# The exponentially growing kernel of closed-shell charge transfer

Two closed-shell fragments, a donor D and an acceptor A, are held a distance $R$ apart. I derive what the exchange-correlation kernel $f_{xc}$ has to do if the density response is to have a pole at the energy that moves one electron from D to A.

## Conventions and premises

I use atomic units (hartree, bohr), fixed nuclei, no spin-orbit coupling and real orbitals. The fragments have net charges $Q_D$ and $Q_A$, and $r_D$, $r_A$ are the distances of a point from their centres. $I_D$ is the ionisation energy of the isolated donor and $A_A$ the electron affinity of the isolated acceptor. The Kohn-Sham (KS) system is the one that reproduces the interacting ground-state density, and $f_{xc}$ is the kernel for the spin-summed density.

The transition $q$ leads from the highest occupied donor orbital $\phi_D$ to the lowest empty acceptor orbital $\phi_A$. Both are nondegenerate, normalised KS orbitals of the pair. The transition density is $\rho=\phi_D\phi_A$, and for any kernel $f$ I write

$$(q|f|q)=\iint \rho(\mathbf r)\,f(\mathbf r,\mathbf r')\,\rho(\mathbf r')\,d^3r\,d^3r' .$$

**P1. Separated fragments.** The ground state consists of the two closed-shell fragments, with $I_D>A_A$. The charge-transfer state is the singlet formed from the ground states of the donor less one electron and the acceptor plus one electron. In both states the interaction energy is the product of the net charges divided by $R$, up to a remainder $o(1/R)$ that vanishes faster than $1/R$.

**P2. Isolated levels.** The KS potential of each isolated fragment vanishes at infinity. By the ionisation-potential theorem, its highest occupied level then equals minus its ionisation energy.

**P3. Alignment.** In the pair, each of the two levels shifts by the electrostatic energy of an electron in the field of the other fragment's net charge, plus a constant offset of the exchange-correlation potential around its own fragment, up to $o(1/R)$. The acceptor's offset minus the donor's is the step $s$, which has a finite limit $s_\infty$ as $R\to\infty$. I call $s=0$ the step-free case.

**P4. Level order.** The KS determinant fills the lowest levels, and the KS transition energy $\omega_s$ has a positive limit as $R\to\infty$.

**P5. One transition.** I restrict the KS response to the transition $q$, and take the kernel to be real at the excitation frequency.

**P6. Tails.** The two orbitals decay exponentially away from their fragments, in the sense that

$$|\rho(\mathbf r)|\le C\,e^{-\kappa(r_D+r_A)},$$

with a fixed $\kappa>0$ and a factor $C$ that grows at most as a power of $R$.

## Step 1. The interacting excitation energy

Removing the electron from D costs $I_D$, and attaching it to A returns $A_A$. The charges change from $(Q_D,Q_A)$ to $(Q_D+1,Q_A-1)$, so their product changes by

$$(Q_D+1)(Q_A-1)-Q_DQ_A=Q_A-Q_D-1 .$$

By P1 the excitation energy is

$$\omega_{CT}=I_D-A_A+\frac{Q_A-Q_D-1}{R}+o(1/R). \tag{1}$$

## Step 2. The Kohn-Sham transition energy

The derivative discontinuity $\Delta_{xc}^A$ of the acceptor is the amount by which its fundamental gap exceeds the gap between its highest occupied and lowest empty KS levels:

$$I_A-A_A=\varepsilon_L^A-\varepsilon_H^A+\Delta_{xc}^A .$$

P2 gives $\varepsilon_H^A=-I_A$, and therefore $\varepsilon_L^A=-A_A-\Delta_{xc}^A$. For the donor it gives $\varepsilon_H^D=-I_D$.

In the pair, P3 adds the electrostatic shift $-Q_A/R$ to the donor level and $-Q_D/R$ to the acceptor level, and it raises the second relative to the first by $s$. The difference of the two levels is

$$\omega_s=I_D-A_A-\Delta_{xc}^A+s+\frac{Q_A-Q_D}{R}+o(1/R). \tag{2}$$

In the step-free case this tends to $I_D-A_A-\Delta_{xc}^A$. Subtracting (2) from (1) gives the energy that the kernel has to supply:

$$\delta\equiv\omega_{CT}-\omega_s=\Delta_{xc}^A-s-\frac1R+o(1/R). \tag{3}$$

The net charges have cancelled, so the term $-1/R$ is the same for ions and for neutral fragments. The limit of (3) is $\delta_\infty=\Delta_{xc}^A-s_\infty$.

## Step 3. The pole of the response

Under P5 the KS response function is $\chi_s(\mathbf r,\mathbf r',\omega)=\lambda_s(\omega)\,\rho(\mathbf r)\rho(\mathbf r')$, with

$$\lambda_s=2\left[\frac1{\omega-\omega_s}-\frac1{\omega+\omega_s}\right]=\frac{4\omega_s}{\omega^2-\omega_s^2}.$$

The prefactor counts the two spins. The interacting response obeys the Dyson equation

$$\chi=\chi_s+\chi_s\,(f_H+f_{xc})\,\chi,\qquad f_H=\frac1{|\mathbf r-\mathbf r'|}.$$

Because $\chi_s$ has rank one, the solution has the same form, $\chi=\lambda\,\rho(\mathbf r)\rho(\mathbf r')$. Inserting it reduces the Dyson equation to $\lambda=\lambda_s+\lambda_sK\lambda$, where

$$K=K_H+K_{xc},\qquad K_H=(q|f_H|q),\qquad K_{xc}=(q|f_{xc}(\omega)|q).$$

Solving for $\lambda$, I obtain

$$\lambda=\frac{\lambda_s}{1-K\lambda_s}=\frac{4\omega_s}{\omega^2-\omega_s^2-4\omega_sK}. \tag{4}$$

## Step 4. The required matrix element

From here on the kernel is evaluated at $\omega=\omega_{CT}$. A pole of (4) at that frequency requires $\omega_{CT}^2=\omega_s^2+4\omega_sK$. With $\omega_{CT}=\omega_s+\delta$ this becomes $4\omega_sK=2\omega_s\delta+\delta^2$, and P4 lets me divide by $\omega_s$:

$$K=\frac{\delta}{2}+\frac{\delta^2}{4\omega_s}=\delta\,\frac{\omega_{CT}+\omega_s}{4\omega_s}. \tag{5}$$

The last fraction has a finite positive limit by P1 and P4. Thus $K$ tends to a finite value $K_\infty$, which is nonzero whenever $\delta_\infty\neq0$.

The Tamm-Dancoff approximation drops the term $1/(\omega+\omega_s)$ from $\lambda_s$. Then $1/\lambda=(\omega-\omega_s)/2-K$, and the pole condition is

$$K=\frac{\delta}{2} . \tag{6}$$

Equation (6) is also the part of (5) that is of first order in $\delta/\omega_s$.

## Step 5. The size of the transition density

The orbitals are orthogonal, so $\int\rho\,d^3r=0$. I therefore measure the size of $\rho$ by the absolute overlap

$$S=\int|\rho|\,d^3r .$$

To bound it I use prolate spheroidal coordinates $\xi=(r_D+r_A)/R\ge1$ and $\eta=(r_D-r_A)/R\in[-1,1]$. After integration over the azimuth the volume element is $(\pi R^3/4)(\xi^2-\eta^2)\,d\xi\,d\eta$. With $x=\kappa R$, the integral over $\xi$ is

$$\int_1^\infty(\xi^2-\eta^2)\,e^{-x\xi}\,d\xi=\frac{e^{-x}}{x^3}\left[x^2(1-\eta^2)+2x+2\right]. \tag{7}$$

The bracket integrates over $\eta$ to $4(1+x+x^2/3)$, so

$$\int e^{-\kappa(r_D+r_A)}\,d^3r=\frac{\pi}{\kappa^3}\,T,\qquad T=e^{-x}\left(1+x+\frac{x^2}{3}\right). \tag{8}$$

P6 now gives

$$S\le\frac{\pi C}{\kappa^3}\,T, \tag{9}$$

which is $e^{-\kappa R}$ times a factor that grows at most as a power of $R$.

## Step 6. The Hartree term vanishes

Since $r_D+r_A\ge R$, P6 also gives $|\rho|\le Ce^{-x}$ at every point. I split the Coulomb potential of $|\rho|$ at a fixed distance $\ell$ from the field point. The inner sphere contributes at most $Ce^{-x}\int_0^\ell4\pi u\,du=2\pi\ell^2Ce^{-x}$, and the exterior at most $S/\ell$. Multiplying by $|\rho|$ and integrating once more,

$$|K_H|\le S\left(\frac S\ell+2\pi\ell^2Ce^{-x}\right). \tag{10}$$

By (9) this vanishes as $e^{-2\kappa R}$ times at most a power of $R$, so $K_H$ belongs to the remainder $o(1/R)$. The whole limit $K_\infty$ has to come from $f_{xc}$:

$$2(q|f_{xc}|q)=\delta+\frac{\delta^2}{2\omega_s}+o(1/R). \tag{11}$$

In the step-free case and the Tamm-Dancoff approximation, (3) and (6) give instead

$$2(q|f_{xc}|q)=\Delta_{xc}^A-\frac1R+o(1/R). \tag{12}$$

## Step 7. The kernel has to grow exponentially

The function $p=|\rho|/S$ is a normalised weight. With it I define the mean magnitude of the kernel over the transition density,

$$\bar f=\iint p(\mathbf r)\,|f_{xc}(\mathbf r,\mathbf r',\omega_{CT})|\,p(\mathbf r')\,d^3r\,d^3r' .$$

The triangle inequality for integrals gives $|K_{xc}|\le S^2\bar f$. Combining this with (9),

$$\boxed{\;\bar f\;\ge\;\frac{|K_{xc}|}{S^2}\;\ge\;\frac{\kappa^6\,|K_{xc}|}{\pi^2C^2\,(1+\kappa R+\kappa^2R^2/3)^2}\;e^{2\kappa R}\;} \tag{13}$$

If $\delta_\infty\ne0$, then $K_{xc}$ tends to the nonzero constant $K_\infty$, while the denominator grows at most as a power of $R$. **Under P1 to P6, with $\Delta_{xc}^A\neq s_\infty$, the kernel grows at least as $e^{2\kappa R}$, up to a power of $R$.** In the step-free case the condition is $\Delta_{xc}^A\ne0$.

Conversely, if a kernel is independent of frequency and its mean magnitude grows no faster than a power of $R$, then $K\to0$ at every frequency. The pole of (4) then merges with $\omega_s$ and misses $\omega_{CT}$ by $\delta_\infty$.

## Step 8. A kernel that attains the bound

Let $\sigma(\mathbf r)$ be the sign of $\rho(\mathbf r)$, so that $\int\sigma\rho\,d^3r=S$. The separable kernel

$$f_{xc}(\mathbf r,\mathbf r')=f_0\,\sigma(\mathbf r)\,\sigma(\mathbf r'),\qquad f_0=\frac{K_{xc}}{S^2}, \tag{14}$$

has $(q|f_{xc}|q)=f_0S^2=K_{xc}$ and $\bar f=|f_0|$. It puts the pole at $\omega_{CT}$ and turns the first inequality of (13) into an equality, so no kernel with this pole has a smaller $\bar f$. Under the conditions of (12), and without the remainder, its amplitude takes the Gritsenko-Baerends form

$$f_0=\frac{\Delta_{xc}^A-1/R}{2S^2}. \tag{15}$$

## Illustration: a model of the Be and Li⁺ pair

I take Be as donor ($Q_D=0$) and Li⁺ as acceptor ($Q_A=1$), so that the excitation is Be + Li⁺ → Be⁺ + Li. The parameters are assumed, the remainders $o(1/R)$ are set to zero, and all the numbers below are the model's.

**Energies.** I assume $I_D$ = 0.35 hartree and $A_A$ = 0.20 hartree. The $1/R$ term of (1) vanishes for these charges, so $\omega_{CT}$ = 0.15 hartree at every distance. The $-1/R$ in (3) comes here from the lowering of the donor level by the ion.

A bound guides my choice of $\Delta_{xc}^A$. For a two-electron singlet with nuclear charge $Z$, treated with exchange and without correlation, the KS potential is $-Z/r+v_H/2$, where $v_H$ is the Hartree potential. A spherical density of two electrons has $v_H\le2/r$, so the KS potential lies at or below $-(Z-1)/r$. By the min-max principle its second level lies at or below the hydrogenic value $-(Z-1)^2/8$, which is -0.50 hartree for $Z$ = 3. I assume $\Delta_{xc}^A$ = 0.35 hartree, which gives $\varepsilon_L^A$ = -0.55 hartree and respects this bound.

Without a step, (2) would tend to -0.20 hartree, a negative value that violates P4. The model therefore needs $s_\infty$ above 0.20 hartree. I assume a constant step $s$ = 0.25 hartree. Then $\omega_s$ tends to 0.05 hartree and $\delta_\infty$ = 0.10 hartree is nonzero, so (13) forces exponential growth. Equation (5) gives $K_\infty$ = 0.10 hartree.

**Orbitals.** I start from the normalised functions $a=\sqrt{\kappa^3/\pi}\,e^{-\kappa r_D}$ and $b=\sqrt{\kappa^3/\pi}\,e^{-\kappa r_A}$, with an assumed $\kappa$ = 0.8 bohr⁻¹. By (8) their overlap is $T$. As model orbitals I take the orthonormal combinations

$$\phi_{D,A}=\frac12\left[\frac{a+b}{\sqrt{1+T}}\pm\frac{a-b}{\sqrt{1-T}}\right].$$

Their product is

$$\rho=\frac{ab-\tfrac12T(a^2+b^2)}{1-T^2}=\frac{\kappa^3}{\pi}\,e^{-x\xi}\;\frac{1-T\cosh x\eta}{1-T^2}.$$

This is positive at $\eta=0$ and integrates to zero, so it changes sign at $|\eta|=\eta_0<1$, where $\cosh x\eta_0=1/T$. Hence $T\cosh x>1$, and P6 holds with $C=\kappa^3T\cosh x/[\pi(1-T^2)]$, which grows as $x^2$.

The positive and negative parts of $\rho$ have equal weight, so $S$ is twice the integral over $|\eta|<\eta_0$. With (7),

$$S=\frac{e^{-x}}{1-T^2}\int_0^{\eta_0}(1-T\cosh x\eta)\left[x^2(1-\eta^2)+2x+2\right]d\eta. \tag{16}$$

As $x\to\infty$, $\eta_0\to1$. The term containing $\cosh x\eta$ contributes at most $(x^2+2x+2)/x$ to the integral in magnitude, because $T\sinh x\eta_0<1$, while the rest grows as $2x^2/3$. Asymptotically, therefore,

$$S\simeq\frac23\,x^2e^{-x},\qquad f_0\simeq\frac{9K_\infty}{4}\,\frac{e^{2\kappa R}}{(\kappa R)^4}.$$

**Numbers.** The table follows from (2), (3), (5), (14) and (16). Distances are in bohr, $S$ is a pure number, and the other columns are in hartree. With $\ell$ = 1 bohr, (10) limits $|K_H|/K$ to at most 2.4 × 10⁻⁵ in these rows, and to that accuracy I use $f_0=K/S^2$.

| $R$ | $\omega_s$ | $\delta$ | $K$ | $S$ | $f_0$ |
|---|---|---|---|---|---|
| 15 | 0.117 | 0.0333 | 0.0190 | 5.82 × 10⁻⁴ | 5.62 × 10⁴ |
| 20 | 0.100 | 0.0500 | 0.0312 | 1.93 × 10⁻⁵ | 8.37 × 10⁷ |
| 30 | 0.0833 | 0.0667 | 0.0467 | 1.48 × 10⁻⁸ | 2.13 × 10¹⁴ |
| 40 | 0.0750 | 0.0750 | 0.0563 | 8.85 × 10⁻¹² | 7.18 × 10²⁰ |

By (6), the Tamm-Dancoff value of $K$ is half the entry in the column $\delta$. Between the last two rows $\ln f_0$ rises by 1.50 per bohr, approaching the limiting slope $2\kappa$ = 1.6 per bohr from below. From the first row to the last the required matrix element grows by a factor of 2.95, while the kernel amplitude that delivers it grows by a factor of 1.3 × 10¹⁶.

Compared with the matrix element $K$, which is almost flat on a logarithmic axis, the amplitude $f_0$ climbs nearly along a straight line in $R$, as plotted for $\kappa$ = 0.8 bohr⁻¹, $\Delta_{xc}^A$ = 0.35 hartree and $s$ = 0.25 hartree. Its asymptotic form lies above it, by a factor that falls from 5.1 at $R$ = 15 bohr to 1.9 at $R$ = 40 bohr. The last member of (13), evaluated with the model's $C$ and $K_{xc}=K$, stays below $f_0$ and carries the same exponential $e^{2\kappa R}$ with a different power of $R$.

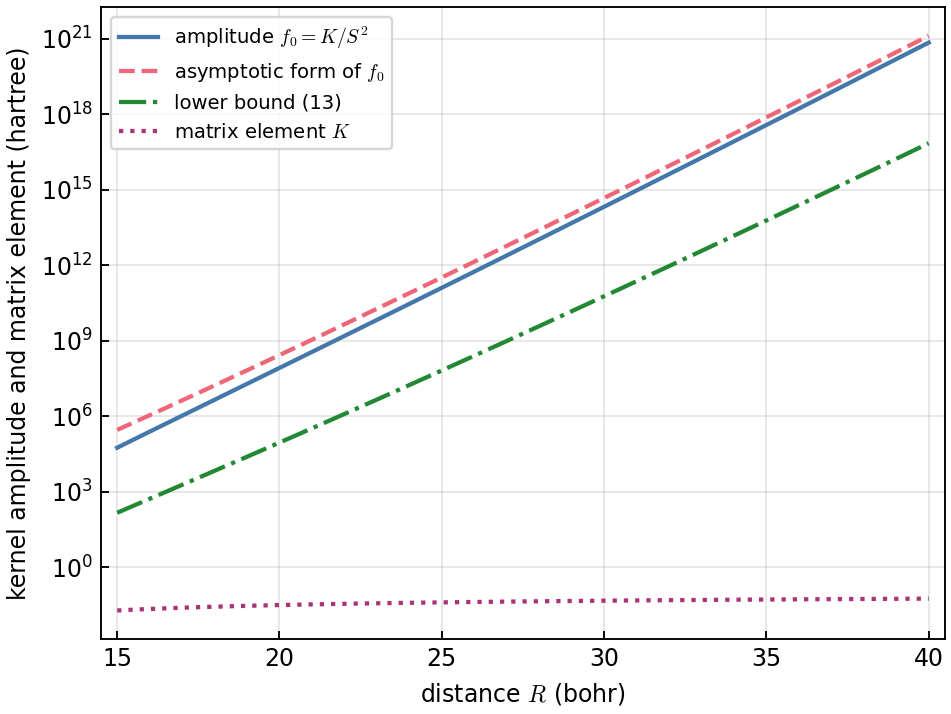

